# Number fraction deposited when coagulation competes with wall loss

**Result.** A closed gas volume holds $N_0$ equal particles per unit volume. They merge pairwise with a coagulation coefficient $K$ and stick to the walls with a first-order rate coefficient $\beta$. The number of particles that arrive at the walls, divided by the initial number, is

$$f=\frac{\ln(1+x)}{x},\qquad x=\frac{KN_0}{2\beta}.$$

An arriving particle counts once, whether it is an original particle or a merged one. The fraction of original particles that arrive without ever having merged is a different quantity, $1/(1+x)$. Both are derived below.

## 1. Premises and conventions

The setting is a TEOS reactor whose flow is stopped after a burst of silica particles has formed. The clock starts at $t=0$, when the burst is over.

- **Closed volume.** No gas or particles enter or leave for $t>0$. Volume and temperature are fixed.
- **Uniform gas.** Number concentrations depend on time alone.
- **No other sources or sinks.** There is no further nucleation, no growth from vapour, no break-up and no release from the walls.
- **Equal start.** At $t=0$ all particles are primaries of mass $m_1$, with concentration $N_0$.
- **Merging.** Two particles that coagulate become one. A particle made of $k$ primaries is a $k$-mer, with concentration $n_k$ and mass $km_1$.
- **Constant coefficients.** $K>0$ and $\beta>0$ depend neither on size nor on time.

Convention for $K$: merging events per unit volume and time occur at the rate

- $K n_i n_j$ between unlike sizes $i\neq j$,
- $\tfrac12 K n_i^2$ between like sizes, where the factor $\tfrac12$ prevents counting a pair twice.

"Wall" means every solid surface that bounds the gas, wafers included. The total number concentration is $N=\sum_k n_k$.

## 2. Number balance

Add the event rates over all pairs of sizes:

$$\sum_{i<j}K n_i n_j+\tfrac12\sum_i K n_i^2=\tfrac12K\Big(\sum_i n_i\Big)^2=\tfrac12KN^2 .$$

Each event turns two particles into one, so it lowers the number by one. Wall loss removes $\beta n_k$ of each size, hence $\beta N$ in total. Therefore

$$\frac{dN}{dt}=-\frac{K}{2}N^2-\beta N,\qquad N(0)=N_0. \tag{1}$$

The ratio of the two loss terms at $t=0$ is

$$\frac{KN_0^2/2}{\beta N_0}=\frac{KN_0}{2\beta}=x .$$

So $x$ compares the initial number loss by coagulation with that by deposition.

## 3. Concentration in the gas

Put $y=1/N$. Then $dy/dt=-N^{-2}\,dN/dt$, and (1) becomes linear:

$$\frac{dy}{dt}=\beta y+\frac K2 .$$

With $y(0)=1/N_0$ the solution is

$$y=\left(\frac1{N_0}+\frac{K}{2\beta}\right)e^{\beta t}-\frac{K}{2\beta}
=\frac{(1+x)e^{\beta t}-x}{N_0}.$$

Invert, and multiply numerator and denominator by $e^{-\beta t}$:

$$N(t)=\frac{N_0e^{-\beta t}}{1+\tau},\qquad \tau(t)=x\left(1-e^{-\beta t}\right). \tag{2}$$

The variable $\tau$ rises from $0$ to $x$ as $t$ runs from $0$ to infinity. $N$ falls steadily from $N_0$ to $0$, so no particle stays in the gas in the end.

## 4. Number delivered to the walls

Let $D(t)$ be the number of particles deposited up to time $t$, per unit gas volume. Its rate is $\beta N$. From (2),

$$d\tau=x\beta e^{-\beta t}\,dt\quad\Rightarrow\quad \beta e^{-\beta t}\,dt=\frac{d\tau}{x}.$$

Hence

$$D(t)=\int_0^t\beta N\,dt'=\frac{N_0}{x}\int_0^{\tau}\frac{d\tau'}{1+\tau'}=\frac{N_0}{x}\ln(1+\tau). \tag{3}$$

Let $t\to\infty$, so that $\tau\to x$:

$$\boxed{\,f=\frac{D(\infty)}{N_0}=\frac{\ln(1+x)}{x}\,} \tag{4}$$

**Second route, without the time dependence.** Since $N$ falls steadily, it can replace $t$ as the variable. Of each loss $|dN|$, the share that goes to the walls is

$$\frac{\beta N}{\beta N+KN^2/2}=\frac{\beta}{\beta+KN/2}.$$

Integrate over all concentrations passed through:

$$D(\infty)=\int_0^{N_0}\frac{\beta\,dN}{\beta+KN/2}=\frac{2\beta}{K}\ln\!\left(1+\frac{KN_0}{2\beta}\right). \tag{5}$$

Because $2\beta/K=N_0/x$, this is (4) again.

## 5. Number removed by coagulation, and mass

Integrate (1) from $t=0$ to infinity. The left side gives $-N_0$, so

$$N_0=\int_0^\infty\frac K2N^2\,dt+D(\infty).$$

The number removed by coagulation, relative to $N_0$, is therefore

$$1-f=1-\frac{\ln(1+x)}{x}. \tag{6}$$

This is a count of merging events. It is not a loss of material. A merger of an $i$-mer with a $j$-mer takes out the masses $im_1$ and $jm_1$ and puts back $(i+j)m_1$. The suspended mass per unit volume, $M=m_1\sum_k k\,n_k$, thus changes by wall loss alone:

$$\frac{dM}{dt}=-\beta M,\qquad M=m_1N_0e^{-\beta t}. \tag{7}$$

As $t\to\infty$, $M\to0$: the whole particle mass reaches the walls. It arrives in $fN_0$ particles per unit gas volume, so the mean number of primaries per deposited particle is

$$\bar k=\frac{N_0}{fN_0}=\frac{x}{\ln(1+x)}. \tag{8}$$

## 6. What the deposit consists of

The size balance shows which particles make up $f$. A $k$-mer forms from sizes $i$ and $k-i$. It disappears when it meets any particle or the wall:

$$\frac{dn_k}{dt}=\frac K2\sum_{i=1}^{k-1}n_in_{k-i}-Kn_kN-\beta n_k. \tag{9}$$

In the loss term, a like pair removes two $k$-mers per event, which gives $2\cdot\tfrac12Kn_k^2=Kn_k^2$. This is the $k$-th term of $Kn_kN$.

**Remove the wall loss.** Write $n_k=N_0e^{-\beta t}\nu_k$. The term $-\beta n_k$ cancels. With $d\tau/dt=\tfrac12KN_0e^{-\beta t}$ and $N=N_0e^{-\beta t}/(1+\tau)$, (9) becomes

$$\frac{d\nu_k}{d\tau}=\sum_{i=1}^{k-1}\nu_i\nu_{k-i}-\frac{2\nu_k}{1+\tau}.$$

**Remove the coagulation loss.** Write $\nu_k=w_k/(1+\tau)^2$. The last term cancels, and

$$\frac{dw_k}{d\tau}=\frac1{(1+\tau)^2}\sum_{i=1}^{k-1}w_iw_{k-i}.$$

**Change the variable.** Let $q=\tau/(1+\tau)$, so $dq/d\tau=1/(1+\tau)^2$. Then

$$\frac{dw_k}{dq}=\sum_{i=1}^{k-1}w_iw_{k-i},\qquad w_1(0)=1,\quad w_{k>1}(0)=0 .$$

For $k=1$ the sum is empty, so $w_1=1$. Suppose $w_i=q^{i-1}$ for all $i<k$. Each of the $k-1$ products is then $q^{k-2}$, so $dw_k/dq=(k-1)q^{k-2}$ and $w_k=q^{k-1}$. By induction this holds for every $k$:

$$n_k=N_0e^{-\beta t}\,\frac{1}{(1+\tau)^2}\left(\frac{\tau}{1+\tau}\right)^{k-1}. \tag{10}$$

**Integrate the wall flux.** Let $D_k$ be the final number of deposited $k$-mers per unit gas volume, and let $Q=x/(1+x)$ be the final value of $q$. Then

$$\frac{D_k}{N_0}=\frac1x\int_0^x\nu_k\,d\tau=\frac1x\int_0^Qq^{k-1}\,dq=\frac{Q^k}{kx}. \tag{11}$$

Three consequences follow.

1. **Unmerged primaries.** For $k=1$,
$$\frac{D_1}{N_0}=\frac Qx=\frac1{1+x}.$$
This is the fraction of original particles that reach the wall still single.

2. **Number check.** Since $0<Q<1$, the logarithmic series converges:
$$\sum_{k=1}^\infty\frac{Q^k}{kx}=-\frac{\ln(1-Q)}{x}=\frac{\ln(1+x)}{x}=f .$$
The sizes add up to (4).

3. **Mass check.** A $k$-mer carries $k$ primaries, so $k$-mers bring the fraction $Q^k/x$ of all primaries to the wall. The geometric series gives
$$\sum_{k=1}^\infty\frac{Q^k}{x}=\frac1x\,\frac{Q}{1-Q}=1 .$$
Every primary is accounted for.

## 7. Dependence on $x$

**Monotonic fall.** Write (4) as

$$f=\int_0^1\frac{ds}{1+xs}.$$

For $s>0$ the integrand falls as $x$ grows, so $f$ falls as $x$ grows. For $x>0$ and $0<s<1$ the integrand lies between $1/(1+x)$ and $1$, so

$$\frac1{1+x}<f<1 .$$

More particles arrive than unmerged primaries do, because merged particles arrive too.

The fraction of the initial particle number that reaches the walls is plotted against $x$, for all deposited particles and for unmerged primaries alone. Both curves start close to 1 at small $x$ and fall as $x$ grows, with $f$ always the higher. The gap between them is the contribution of merged particles.

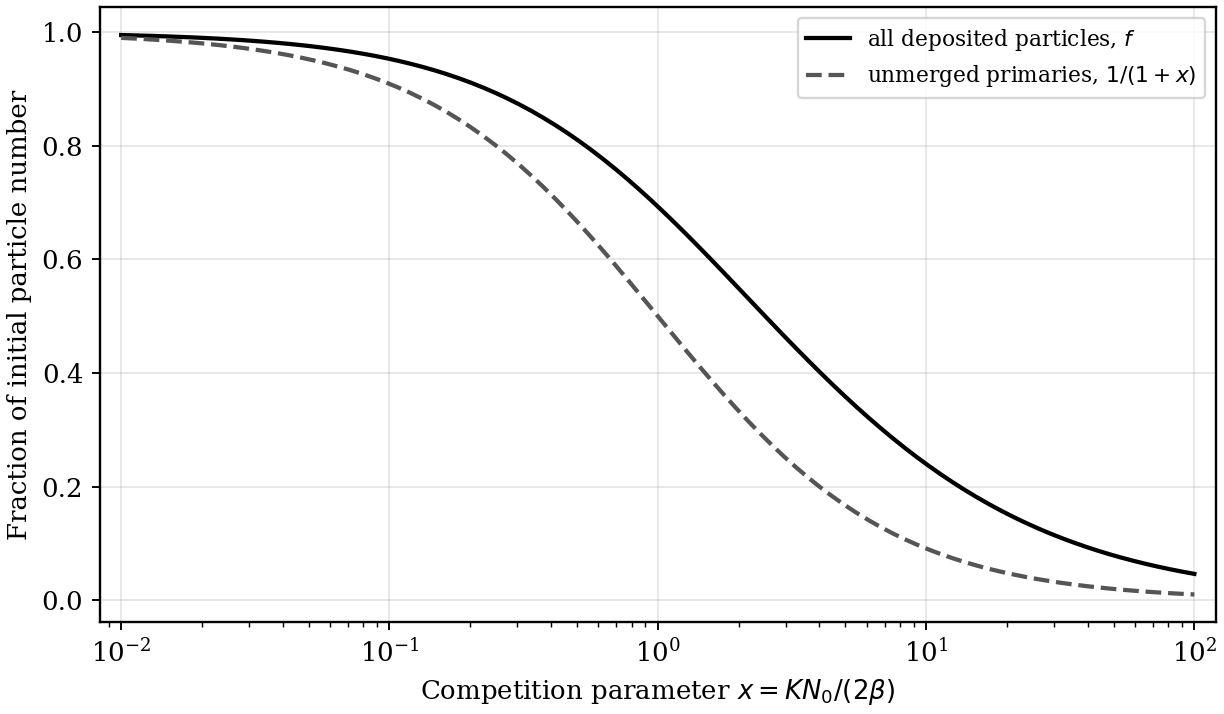

**Weak coagulation.** Expanding the logarithm for $x\to0$ gives $f=1-x/2+O(x^2)$. In the limit $x=0$ every primary arrives separately.

**More particles at the start.** Hold $K$ and $\beta$ fixed and differentiate (5):

$$\frac{dD(\infty)}{dN_0}=\frac1{1+x}.$$

The deposited number rises with $N_0$, by less than one particle for each one added. The deposited mass is proportional to $N_0$. A larger burst thus gives more deposited particles and a larger mean mass per particle, since $\bar k=1/f$ rises with $x$.

**Change of the leading loss.** Coagulation and wall loss remove number at equal rates when $KN^2/2=\beta N$, that is, at $N=2\beta/K=N_0/x$. For $x>1$ this is passed at a time $t_*>0$. Put $u=e^{-\beta t_*}$ in (2):

$$\frac{u}{1+x-xu}=\frac1x\quad\Rightarrow\quad u=\frac{1+x}{2x},\qquad t_*=\frac1\beta\ln\frac{2x}{1+x}. \tag{12}$$

Before $t_*$ coagulation removes more number per unit time; after $t_*$ the walls do. By (7), the mass fraction deposited up to $t_*$ is $1-u=(x-1)/(2x)$, which is less than one half.

## 8. Numerical illustration: silica burst after the flow is stopped

All particle data here are assumed parameters of a model reactor:

- coagulation coefficient $K=$ 3 × 10⁻⁹ cm³/s (assumed),
- wall-loss coefficient $\beta=$ 0.05 s⁻¹ (assumed),
- initial concentration $N_0=$ 2 × 10⁸ cm⁻³ (assumed),
- spherical primaries of diameter $d=$ 20 nm and density $\rho=$ 2000 kg/m³ (both assumed).

The ratio of gas volume to total wall area is given as $V/A=$ 3 cm.

**Competition parameter.**

$$x=\frac{KN_0}{2\beta}=6.$$

**Number.** From (4), $f=$ 0.324. Deposited particles number 32.4 % of the initial count, and merging events account for the other 67.6 %. Unmerged primaries make up 14.3 % of the initial count.

**Mean size.** From (8), a deposited particle contains $\bar k=$ 3.08 primaries on average.

**Composition.** By (11), the share of $k$-mers among deposited particles is $Q^k/[k\ln(1+x)]$. Their share of the deposited mass is $Q^k/x$.

| Primaries per particle | Share of deposited particles (%) | Share of deposited mass (%) |
|---|---|---|
| 1 | 44.0 | 14.3 |
| 2 | 18.9 | 12.2 |
| 3 | 10.8 | 10.5 |
| 4 or more | 26.3 | 63.0 |

**Timing.** From (12), wall loss overtakes coagulation as the larger number loss at $t_*=$ 10.8 s. By then 41.7 % of the mass has been deposited.

**Load on the walls.** Averaged over the whole wall area, the final number of deposited particles per area is

$$fN_0\frac VA=1.95 × 10⁸\ \text{cm}^{-2}.$$

Without coagulation it would be $N_0V/A=$ 6.00 × 10⁸ cm⁻². The deposited mass per area is the same in both cases:

$$\frac{\pi}{6}\rho d^3N_0\frac VA=5.03 × 10⁻⁹\ \text{g/cm}^2.$$

In this model reactor, coagulation lowers the number of particles on the walls by a factor of 3.08 and leaves their total mass unchanged.